# Appendix: Dimer pairing and the order of hydrogen desorption from Si(100)

## Model and conventions

Each surface dimer offers two sites for atomic hydrogen. The coverage $\theta$ is the occupied fraction of these sites, so one monolayer means one H atom per surface Si atom. Let $p$, $s$ and $u$ be the fractions of dimers that carry two, one and no H atoms. Counting dimers and atoms gives

$$p+s+u=1,\qquad p+\tfrac{s}{2}=\theta,$$

hence $s=2(\theta-p)$ and $u=1-2\theta+p$.

With $E_j$ the energy of a dimer carrying $j$ atoms, the pairing energy is $e=2E_1-E_0-E_2$. It is positive when pairing is favourable. The premises are:

- dimers do not interact with one another;
- hydrogen redistributes among them fast enough to keep equilibrium at the current $\theta$;
- $e$ is independent of temperature, and the states differ in statistical weight only through their energies and the two configurations of a singly occupied dimer;
- H$_2$ leaves only from doubly occupied dimers, with rate constant $k_d$ per such dimer.

With $K=\exp(e/kT)$ and a fugacity factor $z$, the weights of empty, singly and doubly occupied dimers are $1$, $2z$ and $Kz^2$. Therefore $pu/(s/2)^2=K$, or

$$p(1-2\theta+p)=K(\theta-p)^2 .$$

## Dimensional analysis and closed form

Let $N$ be the number of dimers per area and $r$ the number of H$_2$ molecules desorbed per area and time. Then $r=k_dNp$. The rate scale is $k_dN$, and the reduced rate $r/(k_dN)=p$ depends on two pure numbers, $\theta$ and $e/kT$.

The equation for $p$ is quadratic. Its root with $p\le\theta$ and $u\ge0$ is

$$p=\theta-\frac{2\theta(1-\theta)}{1+D},\qquad D=\sqrt{1+4(K-1)\theta(1-\theta)} .$$

Equivalently, $p=\theta(D-1+2\theta)/(1+D)$. Differentiation gives $\partial p/\partial\theta=(D-1+2\theta)/D$. The local order of desorption at fixed temperature is therefore

$$n=\frac{\partial\ln r}{\partial\ln\theta}=1+\frac1D .$$

The order thus depends on the single group $(K-1)\theta(1-\theta)$. For $e>0$ and $0<\theta<1$, $D>1$ and $1<n<2$. The order is lowest at half coverage, where $D=\sqrt K$ and $n=1+\exp(-e/2kT)$.

## Limits in coverage

**Low coverage, fixed $K$.** Expansion in $\theta$ gives

$$p=K\theta^2\left[1-2(K-1)\theta+\dots\right],\qquad n=2-2(K-1)\theta+\dots$$

Desorption is second order, with effective rate constant $k_dK$.

**Near saturation, fixed $K$.** Exchanging atoms and vacancies replaces $\theta$ by $1-\theta$ and exchanges $p$ with $u$. With $\delta=1-\theta$,

$$p=1-2\delta+K\delta^2+\dots,\qquad n=2-2(K-1)\delta+\dots$$

The local order returns to 2 although $p/\theta$ tends to 1. To leading order each vacancy sits on its own dimer and breaks one pair, so a loss $\delta$ in coverage removes $2\delta$ from $p$.

## Limits in pairing energy and temperature

**Strong pairing, $K\to\infty$ at fixed $0<\theta<1$.** Here $D\simeq2\sqrt{K\theta(1-\theta)}$, and

$$p=\theta-\sqrt{\frac{\theta(1-\theta)}{K}}+\frac{K^{-1}}{2}+\dots,\qquad
n=1+\frac{1}{2\sqrt{K\theta(1-\theta)}}+\dots$$

Desorption is first order, with rate constant $k_d$. For $e>0$ this is the low-temperature limit, and the correction to $n$ vanishes as $\exp(-e/2kT)$.

**Weak pairing, $|e|\ll kT$.** Now $K-1\simeq e/kT$, and

$$p=\theta^2+\frac{e}{kT}\,\theta^2(1-\theta)^2+\dots,\qquad
n=2-\frac{2e}{kT}\,\theta(1-\theta)+\dots$$

At $e=0$ the atoms are distributed at random and desorption is second order at every coverage.

**Strong repulsion, $K\to0$.** Three cases arise because $D\to|1-2\theta|$:

- For $\theta<1/2$, $p\simeq K\theta^2/(1-2\theta)$ and $n\to1+1/(1-2\theta)$. A small $K\theta$ thus gives second order only if $\theta\ll1$ as well.
- At $\theta=1/2$, $p\simeq\sqrt K/2$.
- For $\theta>1/2$, $p\to2\theta-1$, the pairs that site counting enforces.

## Crossovers

For $\theta\ll1$ and $K\gg1$ the two parameters merge into $X=K\theta$. The quadratic becomes $y=X(1-y)^2$ for $y=p/\theta$, with

$$y=1-\frac{2}{1+\sqrt{1+4X}},\qquad n=1+\frac1{\sqrt{1+4X}} .$$

For $X\ll1$, $y\simeq X-2X^2$, which is second order. For $X\gg1$, $y\simeq1-X^{-1/2}$, which is first order. The leading asymptotes $p=K\theta^2$ and $p=\theta$ meet at $X=1$.

Define the crossover by $n=3/2$, that is $D=2$. Over the full range of coverage this occurs at

$$\theta_\pm=\frac12\left[1\pm\sqrt{1-3/(K-1)}\right],$$

which requires $\sqrt K\ge2$, or $e\ge2kT\ln2$. For large $K$, both $K\theta_-$ and $K(1-\theta_+)$ tend to $3/4$. First-order behaviour therefore needs both $K\theta\gg1$ and $K(1-\theta)\gg1$.

At fixed coverage, the pairing energy at the crossover is

$$e^*=kT\ln\left[1+\frac{3}{4\theta(1-\theta)}\right].$$

## Apparent activation energy

Let $k_d=\nu\exp(-E_d/kT)$ with constant $\nu$ and $E_d$. Differentiating $\ln p+\ln u-2\ln(\theta-p)=\ln K$ at fixed $\theta$ gives $\partial\ln p/\partial\ln K=u/D$. Hence

$$E_{\rm app}=-\frac{\partial\ln r}{\partial(1/kT)}=E_d-\frac{e\,u}{D}.$$

At $\theta\to0$ with fixed $K$ this is $E_d-e$. In the strong-pairing limit the reduction becomes $(e/2)\sqrt{(1-\theta)/(K\theta)}$ and vanishes as $K\to\infty$.

## Numbers for half a monolayer

Take $\theta=$ 0.5 at 750 K, with an assumed pairing energy $e=$ 0.25 eV. The numbers below are results of this model.

The pairing factor is $K=$ 47.9, so $K\theta=$ 23.9 and $K(1-\theta)=$ 23.9. The closed form gives:

- doubly occupied dimers: $p=$ 0.437, against 0.250 for random occupation;
- singly occupied dimers: $s=$ 0.126;
- empty dimers: $u=$ 0.437;
- local order: $n=$ 1.14.

The strong-pairing expansion gives $p=$ 0.428 with its first correction and 0.438 with both. The crossover coverages are $\theta_-=$ 0.0163 and $\theta_+=$ 0.984, so the setting lies between them, on the first-order side. At this coverage and temperature $e^*=$ 0.0896 eV, below the assumed $e$.

The same $K$ gives the following coverage dependence:

| $\theta$ | $K\theta$ | $p/\theta$ | $n$ | $E_d-E_{\rm app}$ (meV) |
|---|---|---|---|---|
| 0.002 | 0.0957 | 0.0811 | 1.85 | 212 |
| 0.02 | 0.957 | 0.380 | 1.46 | 112 |
| 0.5 | 23.9 | 0.874 | 1.14 | 15.8 |
| 0.98 | 46.9 | 0.987 | 1.46 | 0.879 |

The second and fourth rows have equal $n$ because their coverages add to one, while their values of $p/\theta$ differ.

The crossover from second-order towards first-order desorption is plotted as $n$ against coverage up to half a monolayer, at 750 K, for the assumed $e=$ 0.25 eV and two larger pairing energies. Each curve falls from near 2 towards 1, and stronger pairing moves its crossing of $n=3/2$ to lower coverage. Above half a monolayer the curves would retrace themselves, because $n$ depends on coverage only through $\theta(1-\theta)$.

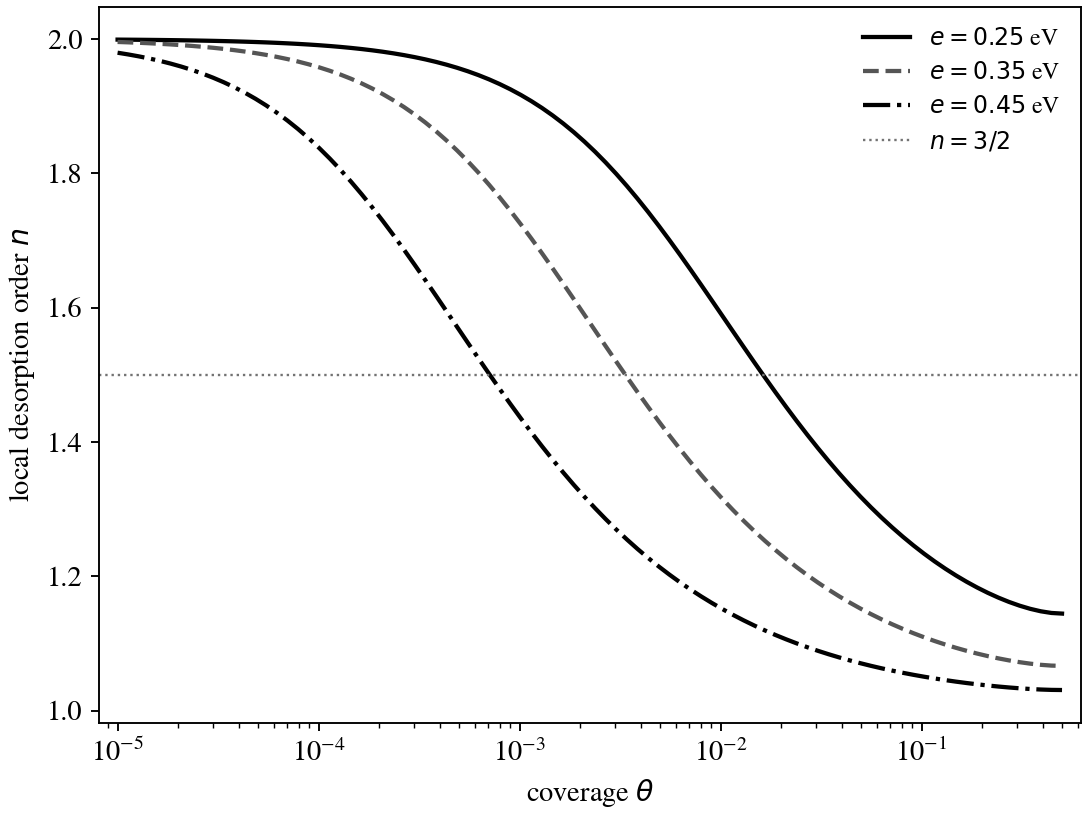

At half coverage $n-1=\exp(-e/2kT)$. Raising $e$ by an assumed 0.05 eV multiplies $n-1$ by 0.679, which changes the order to 1.10.